\section*{Largest spherical EUV source accepted by a scanner}

A spherical source of radius $r$, collected over a solid angle $W$, emits a bundle of rays with etendue $\pi r^2 W$. If a scanner accepts etendue $G$, it can take in the whole bundle only when
\begin{equation}
r\le r_{\max}=\sqrt{\frac{G}{\pi W}} .
\label{eq:result}
\end{equation}
The derivation has three parts. The first defines a measure for sets of rays and shows that mirrors preserve it. The second evaluates this measure for a sphere. The third compares the value with the measure of the set that the scanner accepts. Two further sections treat sources larger than $r_{\max}$ and the conditions under which the limit can be reached.

\section*{Premises and conventions}

\begin{enumerate}
\item \textbf{Source.} The emitting plasma is a ball of radius $r$. Every straight line that crosses the ball carries radiation out of it, in both senses along the line.
\item \textbf{Collection.} The collector takes every source ray whose direction lies in a fixed set of directions $C$. The solid angle of $C$ is $W$, in steradians. No electrode or debris shield blocks part of this bundle.
\item \textbf{Medium.} Rays travel in straight lines between mirrors. The hydrogen buffer gas is given refractive index one and does not scatter.
\item \textbf{Optics.} The train between source and scanner consists of finitely many smooth mirrors. Each incident ray produces one specularly reflected ray. Absorption lowers the power of a ray and leaves its path unchanged.
\item \textbf{Single passage.} After leaving the source, a collected ray does not cross the source again on its way to the scanner.
\item \textbf{Scanner.} At its entrance the scanner accepts a fixed set of rays $A$ with finite etendue $G$. Full acceptance means that all collected rays arrive in $A$, apart from a set of zero etendue.
\end{enumerate}

Etendue is a property of a set of rays and does not depend on the power they carry. It has the unit of area times solid angle, written here as mm$^2$\,sr.

\section*{Step 1: a measure for sets of rays}

Let rays cross a surface element of area $dA$ and unit normal $\mathbf n$, with directions in a solid angle $d\Omega$ around the unit vector $\mathbf s$. Their etendue is defined as
\begin{equation}
d\mathcal E=|\mathbf n\cdot\mathbf s|\,dA\,d\Omega .
\label{eq:def}
\end{equation}

This definition names a surface, so we must show that the choice of surface does not matter. Fix an origin. A ray is determined by its direction $\mathbf s$ and by the point $\mathbf b$ where its line meets the plane through the origin perpendicular to $\mathbf s$. Projecting the element $dA$ along $\mathbf s$ onto this plane gives a patch of area
\begin{equation}
d^2b=|\mathbf n\cdot\mathbf s|\,dA ,
\end{equation}
because the angle between the element and the plane equals the angle between their normals. Therefore
\begin{equation}
d\mathcal E=d^2b\,d\Omega .
\label{eq:lines}
\end{equation}
The right-hand side contains only the coordinates of the ray. Any two surfaces that each ray of a bundle crosses once thus give the same etendue. In particular, etendue is unchanged by free travel from one mirror to the next.

\section*{Step 2: mirrors preserve the measure}

At a mirror point $\mathbf x$ with unit normal $\mathbf n(\mathbf x)$, specular reflection reverses the normal component of the direction:
\begin{equation}
\mathbf s'=\mathbf s-2(\mathbf n\cdot\mathbf s)\,\mathbf n=Q\,\mathbf s,
\qquad Q=1-2\,\mathbf n\mathbf n^{T}.
\label{eq:reflection}
\end{equation}
Since $\mathbf n^T\mathbf n=1$,
\begin{equation}
Q^TQ=1-4\,\mathbf n\mathbf n^T+4\,\mathbf n(\mathbf n^T\mathbf n)\mathbf n^T=1 ,
\end{equation}
so $Q$ is orthogonal.

Use the mirror itself as the reference surface in \eqref{eq:def}, and compare the bundle just before and just after reflection.
\begin{itemize}
\item The point $\mathbf x$ is the same for both rays, so $dA'=dA$.
\item Equation \eqref{eq:reflection} gives $\mathbf n\cdot\mathbf s'=-\mathbf n\cdot\mathbf s$, so the projection factor keeps its magnitude.
\item At fixed $\mathbf x$ the directions are transformed by an orthogonal matrix, which preserves areas on the unit sphere. Hence $d\Omega'=d\Omega$.
\end{itemize}
On a curved mirror $Q$ varies with $\mathbf x$. The new position does not depend on $\mathbf s$, however, so the Jacobian matrix of $(\mathbf x,\mathbf s)\mapsto(\mathbf x,\mathbf s')$ is block triangular. Its determinant is the product of the determinants of the two diagonal blocks, and the variation of $Q$ enters neither. It follows that
\begin{equation}
d\mathcal E'=d\mathcal E .
\label{eq:conserved}
\end{equation}

Repeating the argument at each mirror covers a whole train. In a nested collector, different rays may meet different shells. The bundle is then divided into parts with the same sequence of mirrors, and \eqref{eq:conserved} holds for each part.

We also need to know that two different source rays cannot end as the same ray at the scanner. Reflection is reversible, because $Q^2=1$. A ray at the scanner can therefore be followed backwards along one definite path. By the single-passage premise, the first meeting of this path with the source identifies the emitted ray. The train thus maps collected rays one to one onto arriving rays, and the arriving bundle has the same total etendue as the collected one.

\section*{Step 3: etendue of the sphere}

Take one direction $\mathbf s$ in $C$. Use the surface of the ball as the reference surface, with outward normal $\mathbf n$. Radiation leaves in direction $\mathbf s$ from the hemisphere where $\mathbf n\cdot\mathbf s>0$. With the polar angle $\theta$ measured from $\mathbf s$, we have $\mathbf n\cdot\mathbf s=\cos\theta$ and $dA=r^2\sin\theta\,d\theta\,d\varphi$. The projected area is
\begin{equation}
\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\! r^2\cos\theta\sin\theta\,d\theta
=2\pi r^2\cdot\frac12=\pi r^2 .
\label{eq:projected}
\end{equation}
This is the area of the disc that the ball presents to a distant viewer. It is the same for every $\mathbf s$, so integration over the collected directions multiplies it by their solid angle:
\begin{equation}
\mathcal E_{\rm src}=\int_C \pi r^2\,d\Omega=\pi r^2W .
\label{eq:source}
\end{equation}
The shape of $C$ has dropped out. A cone, a ring and several separate openings give the same etendue if their solid angles are equal.

\subsection*{The same count made at the collector}

A collector opening can also be described by the solid angle it subtends at the centre of the source. For a source of finite size this can select a different set of rays, since a ray from the edge of the ball need not point radially. The etendue is nevertheless the same, as a count on a sphere of radius $D>r$ around the source shows.

Let the opening be a patch of this sphere that subtends $W$ at the centre. Its area is $D^2W$. A line through a point of the patch, inclined at angle $\alpha$ to the radius, passes the centre at distance $D\sin\alpha$. It meets the ball when $\sin\alpha\le r/D$. Each unit area of the patch therefore receives source rays with projected solid angle
\begin{equation}
\int_0^{\arcsin(r/D)}2\pi\sin\alpha\cos\alpha\,d\alpha=\pi\frac{r^2}{D^2}.
\end{equation}
Multiplication by the patch area gives
\begin{equation}
D^2W\cdot\pi\frac{r^2}{D^2}=\pi r^2W .
\end{equation}
The distance $D$ cancels without any assumption that it is large compared with $r$. Equation \eqref{eq:source} thus holds for both descriptions of the collected solid angle.

\section*{Step 4: the largest radius}

By Step 2, the bundle that reaches the scanner has etendue $\pi r^2W$. Under full acceptance it lies inside $A$, apart from a set of zero etendue. A subset cannot have a larger measure than the set that contains it, so
\begin{equation}
\pi r^2W\le G .
\label{eq:inequality}
\end{equation}
Both $W$ and $r$ are positive. Dividing by $\pi W$ and taking the positive root gives
\begin{equation}
r\le r_{\max}=\sqrt{\frac{G}{\pi W}},
\end{equation}
which is \eqref{eq:result}.

The limit varies as $W^{-1/2}$. Doubling the collected solid angle lowers the permitted radius by a factor $\sqrt2$. Magnification does not appear in the formula: a collector can exchange image area for angular spread, but \eqref{eq:conserved} fixes the total etendue.

\section*{What happens when the source is too large}

For $r>r_{\max}$ the scanner can accept at most etendue $G$ out of $\pi r^2W$. The accepted fraction of the etendue therefore obeys
\begin{equation}
f_{\mathcal E}\le\frac{G}{\pi r^2W}=\left(\frac{r_{\max}}{r}\right)^2 .
\label{eq:fraction}
\end{equation}

To turn this into a statement about power we need the radiance, which is the power per unit etendue. Assume in this section that all collected rays suffer the same fractional loss at the mirrors, so that the loss cancels in ratios. Two source models then give different limits.

\textbf{Uniform radiance.} If every collected ray has the same radiance, power is proportional to etendue. The accepted power fraction has the same upper limit as \eqref{eq:fraction}.

\textbf{Transparent plasma.} Let the ball emit a constant power $j$ per unit volume and solid angle, with no reabsorption. A line at distance $b$ from the centre runs through a length $2\sqrt{r^2-b^2}$ of plasma, so its radiance is
\begin{equation}
L(b)=2j\sqrt{r^2-b^2}.
\end{equation}
The most powerful set of rays with etendue $G$ contains the rays of highest radiance. These are the lines with $b\le b_0$, taken over all directions in $C$, where $\pi b_0^2W=G$. Hence $b_0=r_{\max}$. The power fraction in this set is
\begin{equation}
f_P=\frac{\displaystyle\int_0^{r_{\max}}2\pi b\,L(b)\,db}{\displaystyle\int_0^{r}2\pi b\,L(b)\,db}
=1-\left(1-\frac{r_{\max}^2}{r^2}\right)^{3/2},
\label{eq:thin}
\end{equation}
where the factor $W$ has cancelled. No other set of the same etendue carries more power, so \eqref{eq:thin} is an upper limit to the accepted fraction. It exceeds the limit for uniform radiance because $(1-t)^{3/2}<1-t$ for $0<t<1$.

\section*{When the limit can be reached}

Inequality \eqref{eq:inequality} is a necessary condition. Equality requires more: the arriving bundle must fill $A$ completely, apart from a set of zero etendue. Conservation of total etendue does not guarantee a mirror train that does this. For a rotationally symmetric train, with a collection cone about its axis and the disc-and-cone acceptance defined below, we can show that equality is impossible.

\subsection*{A second conserved quantity}

Let all mirrors be surfaces of revolution about a common axis with unit vector $\mathbf e$, and place the origin on this axis at the centre of the source. Define the skewness of a ray through $\mathbf x$ as
\begin{equation}
h=\mathbf e\cdot(\mathbf x\times\mathbf s).
\end{equation}
Moving along the ray adds a multiple of $\mathbf s$ to $\mathbf x$ and leaves $h$ unchanged. A reflection changes it by
\begin{equation}
h'-h=-2(\mathbf n\cdot\mathbf s)\,\mathbf e\cdot(\mathbf x\times\mathbf n)=0 ,
\end{equation}
because the normal of a surface of revolution lies in the plane that contains $\mathbf x$ and the axis. Skewness is therefore conserved ray by ray. Full acceptance now requires that, in every interval of $h$, the source supplies no more etendue than the scanner accepts.

\subsection*{Comparison near zero skewness}

Let $C$ be a cone of half-angle $\theta_m$ about the axis. For a source ray at polar angle $\theta$, $h=u\sin\theta$, where $u$ is a Cartesian coordinate on the projected disc of radius $r$. Near $h=0$ an interval $dh$ selects a strip of length $2r$ and width $dh/\sin\theta$. In the limit $h\to0$, the source etendue per unit skewness is
\begin{equation}
\int_0^{\theta_m}\frac{2r}{\sin\theta}\,2\pi\sin\theta\,d\theta=4\pi r\theta_m .
\label{eq:skewsource}
\end{equation}

Let the scanner accept all rays that cross a disc of radius $a$, centred on the axis and perpendicular to it, within half-angle $\phi<\pi/2$. Its etendue is
\begin{equation}
G=\pi a^2\int_0^{\phi}2\pi\sin\theta\cos\theta\,d\theta=\pi^2a^2\sin^2\phi .
\end{equation}
The strip argument applies again, now with the projection factor $\cos\theta$. The accepted etendue per unit skewness at $h\to0$ is
\begin{equation}
\int_0^{\phi}\frac{2a}{\sin\theta}\,2\pi\sin\theta\cos\theta\,d\theta=4\pi a\sin\phi=4\sqrt G .
\end{equation}
The value in \eqref{eq:skewsource} must not exceed this one, which gives
\begin{equation}
r\le r_{\rm axis}=\frac{\sqrt G}{\pi\theta_m}.
\label{eq:axis}
\end{equation}

The solid angle of the cone is $W=2\pi(1-\cos\theta_m)=4\pi\sin^2(\theta_m/2)$. Inserting this in \eqref{eq:result} yields
\begin{equation}
\frac{r_{\rm axis}}{r_{\max}}=\frac{2\sin(\theta_m/2)}{\theta_m}<1 .
\end{equation}
A common-axis train with these entrance and exit cones must therefore satisfy the tighter condition \eqref{eq:axis}. This condition is again necessary; the comparison at $h\to0$ does not prove it sufficient. The general limit \eqref{eq:result} holds with or without rotational symmetry.

\section*{Numerical illustration: a tin discharge source}

Model the emitting region of a Sn discharge as a ball, collected over $W=2$~sr. Let the scanner have an assumed acceptance of $G=3$~mm$^2$\,sr. Equation \eqref{eq:result} gives
\begin{equation}
r_{\max}=\sqrt{\frac{3\ \mathrm{mm^2\,sr}}{\pi\times 2\ \mathrm{sr}}}
=0.691\ \mathrm{mm},
\end{equation}
or a largest diameter of 1.38 mm. As a check, the ball presents a disc of area 1.50 mm$^2$, and multiplying this by 2 sr returns the assumed $G$.

If the collected directions form a cone about the common axis of a rotationally symmetric train, its half-angle is $\theta_m=\arccos[1-W/(2\pi)]=47.0^\circ$. For the disc-and-cone acceptance used above, condition \eqref{eq:axis} then lowers the limit to 0.672 mm.

Now let the plasma have an assumed radius of 1 mm, which is larger than $r_{\max}$. The scanner can accept at most a fraction 0.477 of the collected power if the radiance is uniform, and at most 0.622 if the ball is transparent and emits uniformly throughout its volume. These values belong to the model with the assumed $G$ and radius.

The plot below shows the upper limit to the accepted power fraction as a function of the source radius for both source models, with $W=2$ sr and $G=3$ mm$^2$ sr held fixed. Up to $r_{\max}$ the etendue limit allows all the collected power to be accepted. Beyond it the limit for uniform radiance drops at once, while that for the transparent plasma bends down gradually and stays higher.

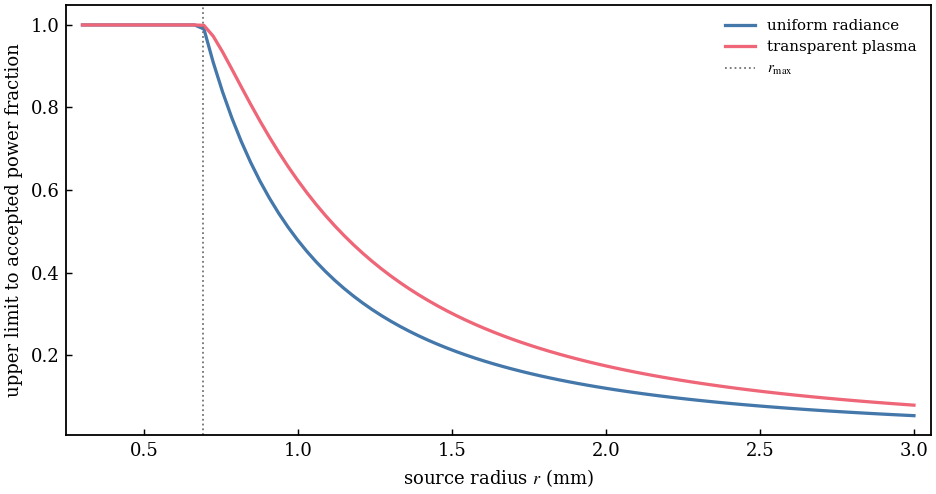

